A diode laser shines into a ring resonator, which scatters a little light back into the diode. Picture the returning field as an arrow: its length is the strength, its angle the phase. The part of the arrow at right angles to the laser's own field keeps turning the laser's phase, and a steadily turning phase is a frequency shift. The returning light also changes the diode's gain and, with it, the refractive index. This stretches and rotates the arrow, by the factor $1-i\alpha$. The figure shows the resulting arrow, drawn from the origin, calculated for typical device values. Its height is the frequency shift.

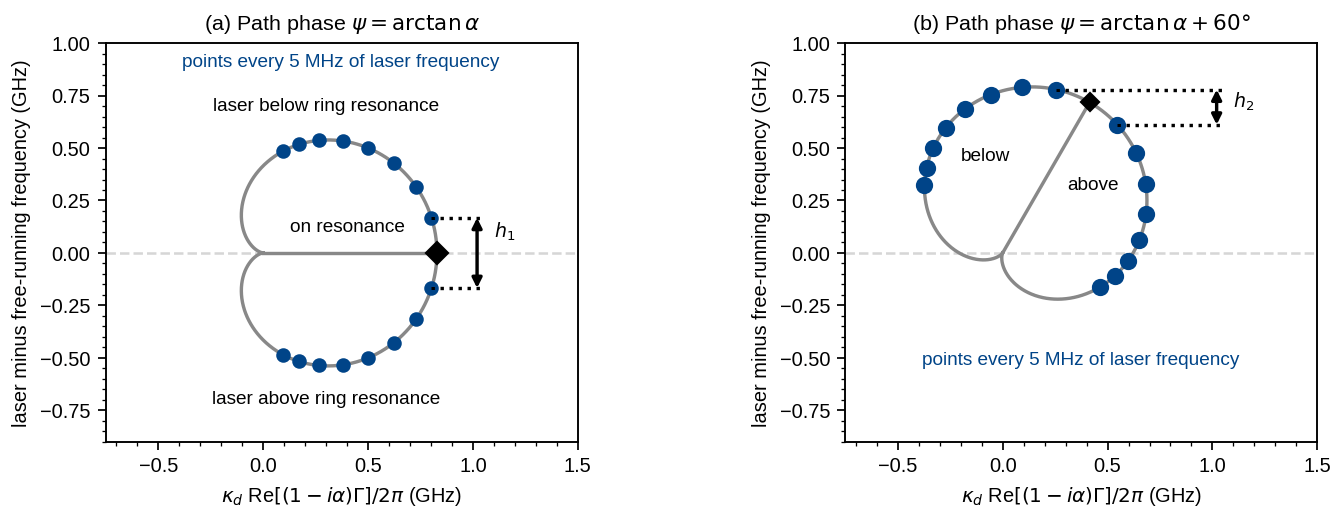

**The shape.** A resonator driven off resonance responds with an amplitude reduced to $\cos\theta$ and a phase shifted by $\theta$. Here light must build up twice: first in the wave circulating one way, then in the backscattered one. The arrow therefore shrinks by $\cos^2\theta$ and turns by $2\theta$, which traces a heart-shaped curve. Test it in (a): at a quarter turn, $\theta=45^\circ$, so the arrow straight up from the origin should be half as long as the grey line.

**The spacing.** Near the black diamond (resonance) the length hardly changes, but the angle changes fast. Equal 5 MHz steps of laser frequency lie farthest apart there.

**The estimate.** How far does the locked laser move if the diode's free-running frequency drifts slowly by 100 MHz? Between the two points beside the diamond in (a), the laser rises by 10 MHz, while its lead over the free-running frequency falls by $h_1$. The free-running frequency must have risen by $10\ \text{MHz}+h_1$. So the laser moves by

$$100\ \text{MHz}\times\frac{10\ \text{MHz}}{10\ \text{MHz}+h_1}.$$

Read $h_1$ from the axis, and you should find about 3 MHz.

**The rotated curve.** A different path length between diode and ring turns the whole curve, here by 60°. The step across the diamond keeps its length but now slants, so its height is multiplied by $\cos60^\circ$. Put $h_2$ into the same formula: with the diode retuned to hold the laser at the diamond, nearly twice as much drift gets through.